# Underpotential window for the electrochemical growth of CdS on sulfur

## Problem

An electrode carries elemental sulfur in contact with a solution of Cd²⁺. Cadmium sulfide grows by

$$\mathrm{Cd^{2+}+S+2e^-\rightarrow CdS}.$$

**Conventions.** The potential $E$ of the electrode is measured against a reference electrode in the same solution. $E_{\mathrm{Cd}}$ is the equilibrium potential of pure bulk Cd in that solution, and

$$u=E-E_{\mathrm{Cd}}.$$

A positive $u$ is an underpotential: it lies on the positive side of the elemental potential. The standard states are pure solid Cd, the stable pure form of sulfur and pure CdS, all at the temperature and pressure of the cell. Each of them has unit activity. The formation free energy $\Delta G_f$ belongs to $\mathrm{Cd+S\rightarrow CdS}$ and is counted per mole of Cd.

**Model.** Temperature and pressure are constant. CdS has a fixed composition and is the sole compound of Cd and S in parts (a) to (d). Interface and strain energies are set to zero, as are ohmic drops. The reaction above and the deposition of bulk Cd are the electrode reactions considered.

**Data.**

| Quantity | Value | Origin |
|---|---|---|
| temperature $T$ | 298.15 K | given |
| $-\Delta G_f$ | 150 kJ/mol | assumed model parameter |
| holding underpotential $u_h$ | 0.30 V | given |
| film thickness $d$ | 10 nm | given |
| lattice constant $a$, wurtzite CdS | 4.136 Å | compiled value, Biswas 2022 |
| lattice constant $c$, wurtzite CdS | 6.714 Å | compiled value, Biswas 2022 |

**Find**

(a) the largest underpotential at which CdS can form on sulfur of unit activity, and the Cd activity at that limit;

(b) which of the two solids, CdS or Cd, can grow at $u_h$, the driving force, and the sulfur activity below which CdS stops growing;

(c) the shift of the window on the scale of $E$ when the Cd²⁺ activity is lowered tenfold;

(d) the charge per area for a dense wurtzite film of thickness $d$;

(e) the width of the window of a compound MX in a variant of the model. There, M and X stand in place of Cd and S, MX has the same formation free energy as above, and a second compound M₂X exists. Its assumed formation free energy is $-$90 kJ per mole of M. The ion is M²⁺.

## Solution

### The result

Let a compound $\mathrm{MX}_y$ form from the ion $\mathrm{M}^{n+}$ and the element X. If X has unit activity, the compound can grow at every potential below

$$u_{\max}=\Delta E=-\frac{\Delta G_f}{nF},\qquad \Delta G_f<0. \tag{1}$$

Here $F$ is the Faraday constant and $\Delta G_f$ is counted per mole of M. If $\mathrm{MX}_y$ is the sole compound of M and X, its stability window is

$$0\le u\le\Delta E,\qquad \exp\!\left(\frac{\Delta G_f}{RT}\right)\le a_{\mathrm M}\le 1. \tag{2}$$

The lower potential limit is coexistence with pure M, and the upper one is coexistence with pure X. The quantity $\Delta E$ is then the full width of the window. A further compound richer in M can cut off the lower part, as part (e) shows.

### Proof

**Deposition of pure M.** For $\mathrm{M}^{n+}+n\mathrm e^-\rightarrow\mathrm M$ the reaction free energy is

$$\Delta G_{\mathrm M}=\mu^\circ_{\mathrm M}-\tilde\mu_{\mathrm{ion}}-n\tilde\mu_{\mathrm e},$$

where $\tilde\mu$ denotes a molar electrochemical potential. It vanishes at $u=0$ by the definition of the elemental potential. Raising the electrode potential by $u$ at fixed solution leaves $\tilde\mu_{\mathrm{ion}}$ unchanged and lowers $\tilde\mu_{\mathrm e}$ by $Fu$. Hence

$$\Delta G_{\mathrm M}=nFu. \tag{3}$$

Bulk M can deposit for $u<0$. For $u>0$ its deposition would raise the free energy.

**Growth of the compound.** The reaction $\mathrm{M}^{n+}+n\mathrm e^-+y\mathrm X\rightarrow\mathrm{MX}_y$ is the sum of the deposition of M and the formation of the compound from M and X. With X at activity $a_{\mathrm X}$, the second step contributes $\Delta G_f-yRT\ln a_{\mathrm X}$. The sum is

$$\Delta G_c=\Delta G_f+nFu-yRT\ln a_{\mathrm X}. \tag{4}$$

For $a_{\mathrm X}=1$ this is negative when $u<-\Delta G_f/(nF)$, which proves (1).

**The activity window.** An M atom at activity $a_{\mathrm M}$ has the chemical potential $\mu^\circ_{\mathrm M}+RT\ln a_{\mathrm M}$. Its equilibrium with the ion and the electrons therefore changes (3) into $nFu+RT\ln a_{\mathrm M}=0$, so that

$$\ln a_{\mathrm M}=-\frac{nFu}{RT}. \tag{5}$$

Equilibrium of the compound requires $\Delta G_c=0$. From (4),

$$y\ln a_{\mathrm X}=\frac{\Delta G_f+nFu}{RT}. \tag{6}$$

Adding (5) and (6) gives the equilibrium condition of the compound with its elements,

$$\ln a_{\mathrm M}+y\ln a_{\mathrm X}=\frac{\Delta G_f}{RT}. \tag{7}$$

An activity above 1 means supersaturation with respect to the pure element. Stability against both elements thus requires $a_{\mathrm M}\le1$ and $a_{\mathrm X}\le1$. By (5) the first condition is $u\ge0$, and by (6) the second is $u\le\Delta E$. With no other compound to compete, these two conditions bound the window. Inserting the limits of $u$ into (5) gives the activity limits in (2). ∎

### (a) Limit of the underpotential

**The limit is $\Delta E=$ 0.777 V positive of the elemental Cd potential.**

For CdS, $n=2$ and $y=1$. With $-\Delta G_f=$ 1.50 × 10⁵ J/mol and $F=$ 96485 C/mol, equation (1) reads

$$\Delta E=\frac{-\Delta G_f}{2F},\qquad \frac{\mathrm{J/mol}}{\mathrm{C/mol}}=\frac{\mathrm J}{\mathrm C}=\mathrm V,$$

and gives 0.777 V. The thermal energy is $RT=$ 2.48 kJ/mol, so the Cd activity at this limit is

$$a_{\mathrm{Cd}}=\exp\!\left(\frac{\Delta G_f}{RT}\right),$$

which equals 5.26 × 10⁻²⁷. Both numbers belong to the model, because they rest on the assumed $\Delta G_f$.

### (b) Growth at the holding potential

**CdS can grow on the sulfur, and bulk Cd cannot deposit.**

The holding value $u_h=$ 0.30 V lies between 0 and $\Delta E$. Equation (3) gives for bulk Cd

$$\Delta G_{\mathrm{Cd}}=2Fu_h,$$

which is $+$57.9 kJ/mol. For CdS at unit sulfur activity, (4) becomes

$$\Delta G_c=\Delta G_f+2Fu_h=-2F(\Delta E-u_h).$$

The driving force $-\Delta G_c$ is 92.1 kJ/mol. Division by the Avogadro constant turns this into 0.955 eV per formula unit.

At which underpotentials can CdS grow on sulfur while bulk Cd cannot deposit? The plot shows the reaction free energies (3) and (4) against $u$, with unit sulfur activity and $-\Delta G_f=$ 150 kJ/mol held fixed. Between $u=0$ and $u=\Delta E$ the line for CdS lies below zero and the line for Cd above it, and $u_h$ falls inside this range.

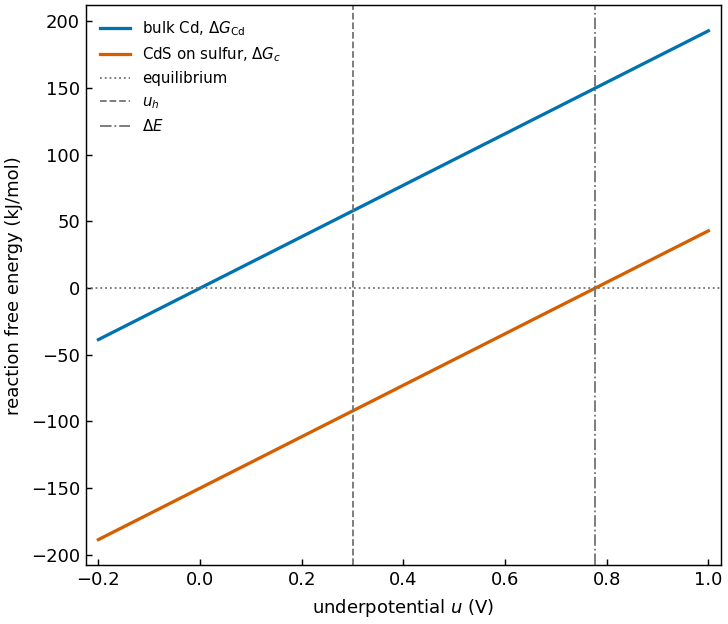

If the sulfur activity falls below 1, the driving force shrinks. It reaches zero at the value given by (6),

$$a_{\mathrm S}^{*}=\exp\!\left(\frac{\Delta G_f+2Fu_h}{RT}\right),$$

which is 7.30 × 10⁻¹⁷. CdS grows at $u_h$ for sulfur activities above $a_{\mathrm S}^{*}$ and can dissolve, by the reverse reaction, below it.

The table collects the equilibrium activities from (5) and (6) at the two limits and at the holding potential.

| $u$ (V) | $a_{\mathrm{Cd}}$ | $a_{\mathrm S}$ | Position |
|---|---|---|---|
| 0 | 1 | 5.26 × 10⁻²⁷ | coexistence with Cd |
| 0.30 | 7.21 × 10⁻¹¹ | 7.30 × 10⁻¹⁷ | inside the window |
| 0.777 | 5.26 × 10⁻²⁷ | 1 | coexistence with S |

In each row the product $a_{\mathrm{Cd}}a_{\mathrm S}$ equals $\exp(\Delta G_f/RT)$, as (7) demands for $y=1$.

### (c) Tenfold lower ion activity

**Both limits move by 29.6 mV in the negative direction, and the width stays the same.**

The Nernst equation for pure Cd, with standard potential $E^\circ$, is

$$E_{\mathrm{Cd}}=E^\circ+\frac{RT}{2F}\ln a_{\mathrm{Cd^{2+}}}.$$

Replacing $a_{\mathrm{Cd^{2+}}}$ by one tenth of its value changes $E_{\mathrm{Cd}}$ by $-(RT/2F)\ln 10$. The window on the scale of $E$ runs from $E_{\mathrm{Cd}}$ to $E_{\mathrm{Cd}}+\Delta E$. Since $\Delta E$ does not contain the ion activity, both ends shift equally.

### (d) Charge for the film

**The charge per area is 6.44 mC/cm².**

The hexagonal unit cell has the base area $\sqrt3\,a^2/2$ and the height $c$. The wurtzite cell contains two formula units, so the volume of one CdS unit is

$$\Omega=\frac12\cdot\frac{\sqrt3}{2}a^2c=\frac{\sqrt3}{4}a^2c.$$

The lattice constants give $\Omega=$ 0.0497 nm³. A dense film of thickness $d$ contains $d/\Omega$ formula units per area, which is 2.01 × 10¹⁶ cm⁻². The growth reaction takes two electrons for each unit. With the elementary charge $e$,

$$\frac QA=\frac{2e\,d}{\Omega},$$

and the result is the stated 6.44 mC/cm². This charge rests on the compiled lattice constants and on the stoichiometry of the reaction. It does not depend on the assumed $\Delta G_f$.

### (e) A second compound narrows the window

**The window of MX is 0.622 V wide, compared with 0.777 V without M₂X.**

Let $G_1$ and $G_2$ be the formation free energies of MX and M₂X, both per mole of M. One mole of M₂X contains two moles of M and has the formation free energy $2G_2$. MX turns into M₂X by

$$\mathrm{MX+M^{2+}+2e^-\rightarrow M_2X}.$$

This reaction consumes one further mole of M from the solution. By (3), its free energy is

$$\Delta G_{12}=2G_2-G_1+2Fu.$$

It is negative for $u$ below

$$u_{12}=\frac{G_1-2G_2}{2F}, \tag{8}$$

which is 0.155 V. Since $u_{12}$ is positive, MX gives way to M₂X before pure M can deposit. The upper limit is still coexistence with X at $-G_1/(2F)$: the reaction $\mathrm{M_2X+X\rightarrow2MX}$ has the free energy $2(G_1-G_2)<0$, so M₂X does not coexist in equilibrium with pure X. The width of the MX window is therefore

$$\Delta E_{\mathrm{MX}}=-\frac{G_1}{2F}-u_{12}=\frac{G_2-G_1}{F}. \tag{9}$$

With $G_2-G_1=$ 60 kJ/mol this gives 0.622 V. The largest underpotential for growth of MX on X remains 0.777 V, because (1) contains the formation free energy of MX alone. 